\section*{Temperature maximum of HF attack on native oxide}

Native oxide covers a silicon deposit, and HF at fixed pressure $p$ removes the oxide. While oxide remains, the model rate is
\begin{equation}
r=k_0e^{-E/RT}\theta^m,\qquad
\theta=\frac{Kp}{1+Kp},\qquad K=K_0e^{H/RT}.
\label{eq:model}
\end{equation}
The coverage $\theta$ is in equilibrium with the gas, and $k_0$, $K_0$, $E$, $H$ and $m$ are positive constants. Energies are molar. The heat of adsorption $H$ is counted positive when released, so the adsorption enthalpy is $\Delta H=-H$. For this convention, the coverage at the rate maximum and the apparent activation energy in the dilute limit are
\begin{equation}
\theta^*=1-\frac{E}{mH},\qquad E_{\mathrm{app}}\to E-mH .
\label{eq:result}
\end{equation}

The assumed parameters are $E=30$ kJ/mol, $\Delta H=-50$ kJ/mol, $m=2$ and a temperature $T_h=350$ K at which $\theta=1/2$. The last one fixes $K_0p=e^{-H/RT_h}$.

\subsection*{Wrong attempt}

The following argument is wrong. Set $H=\Delta H=-50$ kJ/mol in (\ref{eq:result}). Then
\begin{equation}
\theta^*=1.30,\qquad E_{\mathrm{app}}=130\ \text{kJ/mol}.
\end{equation}
No coverage exceeds 1, so the rate has no maximum. Heating from 500 K to 550 K in the dilute range multiplies the rate by 17.2.

\subsection*{Symptom and faulty line}

The attempt finds $E_{\mathrm{app}}>E$. With $m>0$, this requires a coverage that rises on heating. But $\Delta H<0$ makes $K$, and with it $\theta$, fall on heating at fixed pressure. The faulty line is $H=\Delta H$; it must read $H=-\Delta H=50$ kJ/mol.

\subsection*{Mended derivation}

Let $\beta=1/RT$. From (\ref{eq:model}), $d\theta/d\beta=H\theta(1-\theta)$, and therefore
\begin{equation}
E_{\mathrm{app}}\equiv-\frac{d\ln r}{d\beta}=E-mH(1-\theta).
\label{eq:app}
\end{equation}
For $Kp\to0$ the coverage vanishes and $E_{\mathrm{app}}\to E-mH$. Setting (\ref{eq:app}) to zero gives $\theta^*=1-E/(mH)$. Since
\begin{equation}
\frac{d^2\ln r}{d\beta^2}=-mH^2\theta(1-\theta)<0,
\end{equation}
this stationary point is the single maximum. There $Kp=\theta^*/(1-\theta^*)=mH/E-1$, so that
\begin{equation}
T^*=\frac{H}{R\,\ln\!\left[\dfrac{mH/E-1}{K_0p}\right]} .
\end{equation}
A finite positive $T^*$ requires $K_0p<mH/E-1$. This condition includes $E<mH$, and the assumed parameters satisfy it. They give
\begin{equation}
\theta^*=0.700,\qquad T^*=334\ \text{K}.
\end{equation}

The rate rises on heating to a single maximum at $T^*$ and then falls, while the coverage decreases throughout. The plot shows the rate (\ref{eq:model}) divided by its value at $T^*$, together with $\theta$, as functions of temperature at fixed pressure, with $E=30$ kJ/mol, $\Delta H=-50$ kJ/mol, $m=2$ and $T_h=350$ K.

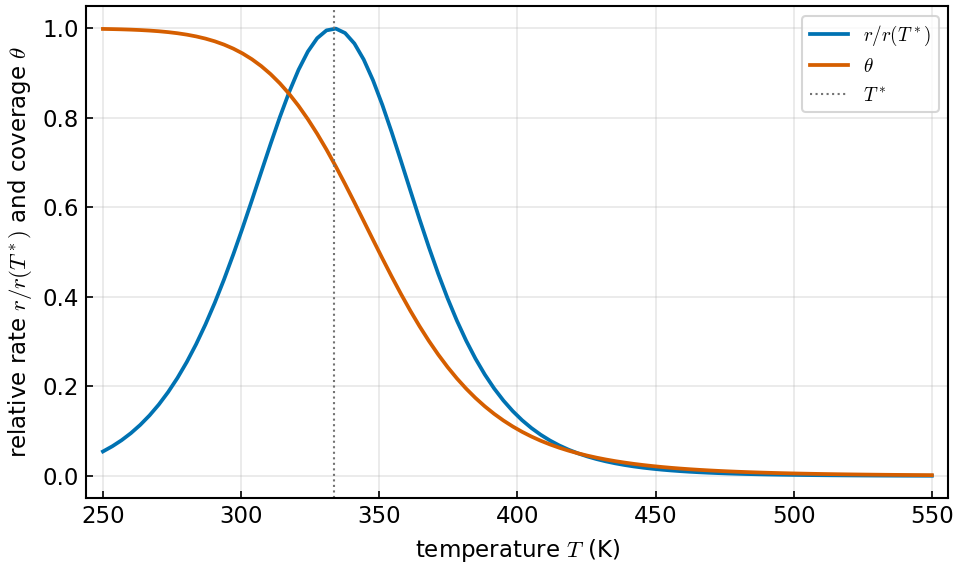

\subsection*{Size of the error}

The correct dilute limit is $E_{\mathrm{app}}=-70$ kJ/mol. The slip raises it by $2mH=200$ kJ/mol and reverses its sign.

At 500 K the model coverage is 0.00574. Between 500 K and 550 K the full rate law (\ref{eq:model}) gives
\begin{equation}
\frac{r(T_2)}{r(T_1)}
=\exp\!\left[\frac{E}{R}\left(\frac1{T_1}-\frac1{T_2}\right)\right]
\left(\frac{\theta_2}{\theta_1}\right)^m
=0.218.
\end{equation}
Heating thus slows the removal in this model, while the wrong attempt predicts an acceleration. Its predicted rate ratio is too large by a factor of 78.7.